# The curvature limit of a PZT-on-silicon unimorph: a four-fibre model

A unimorph cantilever consists of a piezoelectric layer bonded to a passive layer. Let the total thickness $h$ and the electric field be fixed, and let the split between the two layers be free. The curvature then has a largest magnitude,

$$|\kappa|_{\max}=\frac{3|e|}{2h},$$

where $e$ is the mismatch strain. It is reached when $Y_1t_1^2=Y_2t_2^2$, and its value contains neither Young's modulus. Four elastic fibres and two deformation modes suffice to derive this.

## 1. Premises and conventions

- Layer 1 is the PZT layer, with thickness $t_1$ and Young's modulus $Y_1$ at constant electric field. Layer 2 is silicon, with $t_2$ and $Y_2$. The sum $h=t_1+t_2$ is fixed.
- The height $z$ is measured from the bonded interface. PZT fills $0<z<t_1$ and silicon fills $-t_2<z<0$.
- Both layers are linear elastic and narrow, meaning that the stress across the width and through the thickness is zero. The stress along the beam is then $Y$ times the elastic strain.
- The beam is free of external axial force and bending moment, and it is stress-free at zero field.
- The field $E_3$ is uniform in the PZT and has the same value for every $t_1$. A free PZT layer would take the strain $e=d_{31}E_3$, which therefore does not depend on thickness.
- Plane sections stay plane, so the total axial strain is
$$\varepsilon(z)=\varepsilon_0+\kappa z .$$

Here $\varepsilon_0$ is the interface strain and $\kappa$ is the strain gradient. For an upward deflection $w$ and small slopes, $w''=-\kappa$. A negative $\kappa$ bends the free end towards the PZT side.

## 2. How many fibres are needed?

First try one fibre at the mid-height of each layer. Two fibres and two modes allow both fibres to relax completely:

$$\varepsilon_0+\tfrac12\kappa t_1=e,\qquad \varepsilon_0-\tfrac12\kappa t_2=0 .$$

Subtraction gives $\kappa=2e/h$ for every thickness split. This model has no optimum, because a single fibre gives its layer no bending stiffness of its own.

Now use two fibres per layer. Each carries half of the layer's axial stiffness, $Y_it_i/2$ per unit width, and they sit at

$$z_{1\pm}=\frac{t_1}{2}\pm\frac{t_1}{2\sqrt3},\qquad
z_{2\pm}=-\frac{t_2}{2}\pm\frac{t_2}{2\sqrt3}.$$

These are the points of the two-point Gauss rule, which integrates polynomials up to third degree exactly. The elastic energy density is quadratic in $z$ within each layer. The four-fibre energy therefore equals the energy of the continuous bilayer for every $\varepsilon_0$ and $\kappa$.

## 3. Closed-form solution

Per unit length and width, the energy is

$$U=\tfrac12\sum_i k_i(\varepsilon_0+\kappa z_i-e_i)^2,$$

with $e_i=e$ in the PZT fibres and $e_i=0$ in the silicon fibres. Setting the derivatives with respect to $\varepsilon_0$ and $\kappa$ to zero gives

$$\begin{pmatrix}A&B\\B&D\end{pmatrix}
\begin{pmatrix}\varepsilon_0\\\kappa\end{pmatrix}
=\begin{pmatrix}Y_1t_1e\\ \tfrac12Y_1t_1^2e\end{pmatrix},$$

with the fibre sums

$$A=Y_1t_1+Y_2t_2,\quad
B=\tfrac12(Y_1t_1^2-Y_2t_2^2),\quad
D=\tfrac13(Y_1t_1^3+Y_2t_2^3).$$

Solving for the curvature,

$$\kappa=\frac{\tfrac12AY_1t_1^2e-BY_1t_1e}{AD-B^2}.$$

Define $P=Y_1Y_2t_1t_2$. In the numerator the terms with $Y_1^2$ cancel, which leaves $\tfrac12Phe$. The denominator can be arranged as a sum of two squares:

$$AD-B^2=\tfrac1{12}\left[(Y_1t_1^2-Y_2t_2^2)^2+4Ph^2\right]
=\tfrac13(B^2+Ph^2).$$

Hence

$$\boxed{\;\kappa=\frac{3e}{2h}\;\frac{1}{1+B^2/(Ph^2)}\;}$$

Since $P>0$, the second factor is at most 1, and it equals 1 if and only if $B=0$. This proves the limit for every pair of positive moduli. Combining $B=0$ with $t_1+t_2=h$ gives the optimum thicknesses

$$t_1^*=\frac{h\sqrt{Y_2}}{\sqrt{Y_1}+\sqrt{Y_2}},\qquad
t_2^*=\frac{h\sqrt{Y_1}}{\sqrt{Y_1}+\sqrt{Y_2}}.$$

The modulus ratio sets where the optimum lies, while $e$ and $h$ set its height.

## 4. Why the moduli drop out

The modulus-weighted mean height of the section is $B/A$. The condition $B=0$ places it at the interface, and the two equilibrium equations decouple. The moment equation becomes

$$D\kappa=\tfrac12Y_1t_1^2e .$$

At the optimum $Y_2t_2^2=Y_1t_1^2$, so $D=\tfrac13Y_1t_1^2(t_1+t_2)=\tfrac13Y_1t_1^2h$. The driving moment and the bending stiffness contain the same factor $Y_1t_1^2$. It cancels, and $\kappa=3e/(2h)$ remains.

The force equation gives $\varepsilon_0=e\,t_2/h$. Inserting both modes into the fibre strains yields the forces per unit width, from top to bottom:

$$(\sqrt3-1)F_0,\quad-(\sqrt3+1)F_0,\quad(\sqrt3+1)F_0,\quad-(\sqrt3-1)F_0,$$

$$F_0=\frac{Y_1t_1^2e}{8h}.$$

Their sum is zero. The moment about the interface also vanishes within each layer separately, because $(\sqrt3-1)(1+1/\sqrt3)=(\sqrt3+1)(1-1/\sqrt3)$.

## 5. Numbers for a PZT-on-silicon model

The silicon modulus follows from the compiled elastic constants (Oses 2018) $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. For a beam along [100] with stress-free sides,

$$Y_{100}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

For a beam along [110], a uniaxial stress $\sigma$ has the crystal-axis components $\sigma_{xx}=\sigma_{yy}=\sigma_{xy}=\sigma/2$. Projecting the resulting strain back on the beam axis gives

$$\frac1{Y_{110}}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}}.$$

The PZT layer is a model layer with an assumed modulus $Y_1=$ 70 GPa and an assumed coefficient $d_{31}=$ −0.1 nm/V. The curvatures below are therefore results of this model. The given field is 5 V/µm along the polarization, and the given total thickness is 5 µm.

The mismatch strain is $e=$ −5.00 × 10⁻⁴, and the limit formula gives $\kappa=$ −150 m⁻¹. Evaluating the boxed formula at the optimum thickness for each beam direction gives:

| Beam axis | $Y_2$ (GPa) | $t_1^*$ (µm) | $t_2^*$ (µm) | $\kappa$ (m⁻¹) |
|---|---:|---:|---:|---:|
| [100] | 130 | 2.88 | 2.12 | −150 |
| [110] | 169 | 3.04 | 1.96 | −150 |

The stiffer [110] direction calls for a thicker PZT layer, but the curvature limit is the same.

Both beam directions reach the same limit and lose curvature on either side of their optimum, with the [110] peak at a slightly thicker PZT layer. The curves show $|\kappa|$ from the boxed formula against the PZT thickness $t_1$, at a fixed total thickness of 5 µm, a field of 5 V/µm and the model values of $Y_1$ and $d_{31}$.

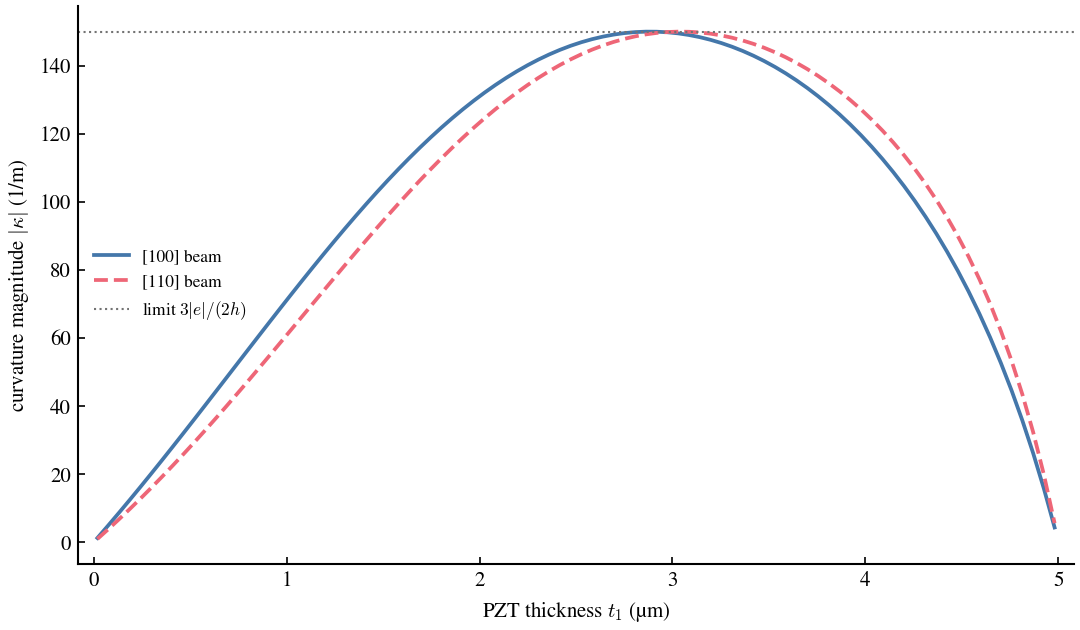

At the PZT thicknesses below, the curvature differs between the two beam directions:

| PZT thickness (µm) | $\kappa$ for [100] (m⁻¹) | $\kappa$ for [110] (m⁻¹) |
|---:|---:|---:|
| 1 | −71.1 | −60.8 |
| 2.5 | −146 | −143 |
| 4 | −118 | −126 |

For the optimum [100] beam, the four fibres carry these forces, with tension positive:

| Fibre | Height $z$ (µm) | Force per width (N/m) |
|---|---:|---:|
| PZT, upper | 2.27 | −5.33 |
| PZT, lower | 0.609 | 19.9 |
| Silicon, upper | −0.447 | −19.9 |
| Silicon, lower | −1.67 | 5.33 |

## 6. Thickness tolerance

Suppose the PZT is thicker than $t_1^*$ by $\delta$ and the silicon is thinner by the same amount, so that $h$ is unchanged. Expanding the boxed formula to second order gives

$$\frac{\kappa}{\kappa_{\max}}=1-\frac{\delta^2}{t_1^*t_2^*}+O(\delta^3),$$

where $\kappa_{\max}=3e/(2h)$ carries the sign of $e$. There is no first-order loss. For the [100] beam and $\delta=$ 0.2 µm, the second-order term gives a loss of 0.655 percent. The full formula gives 0.656 percent.

## 7. From curvature to a layer stack

For a cantilever of length $L$, uniform curvature and the clamped-end conditions $w(0)=w'(0)=0$ give $w(L)=-\kappa L^2/2$. At the optimum,

$$w(L)=-\frac{3eL^2}{4h}.$$

With a given length of 200 µm, the model beam deflects by 3 µm towards the PZT side.

**Problem.** The same beam length and field must produce a tip deflection of 5 µm. What is the largest permissible total thickness, and how should it be divided for a [100] beam?

**Solution.** The curvature limit requires

$$h\le\frac{3|e|L^2}{4w(L)}.$$

The largest total thickness is 3 µm. At that thickness the deflection is reached at the optimum split alone, with 1.73 µm of PZT and 1.27 µm of silicon.

## 8. Comparison with the general statement

| Model | Curvature | Optimum split |
|---|---|---|
| One fibre per layer | $2e/h$ for every split | none |
| Two Gauss fibres per layer | $\dfrac{3e}{2h}\dfrac1{1+B^2/(Ph^2)}$ | $Y_1t_1^2=Y_2t_2^2$ |
| Continuous bilayer | same as two Gauss fibres | same as two Gauss fibres |

The last two rows agree because their energies are identical functions of $\varepsilon_0$ and $\kappa$. Under the premises of Section 1, the four-fibre model thus proves the general statement: at fixed mismatch strain and total thickness, no choice of the two moduli or of the thickness split raises the curvature magnitude above $3|e|/(2h)$.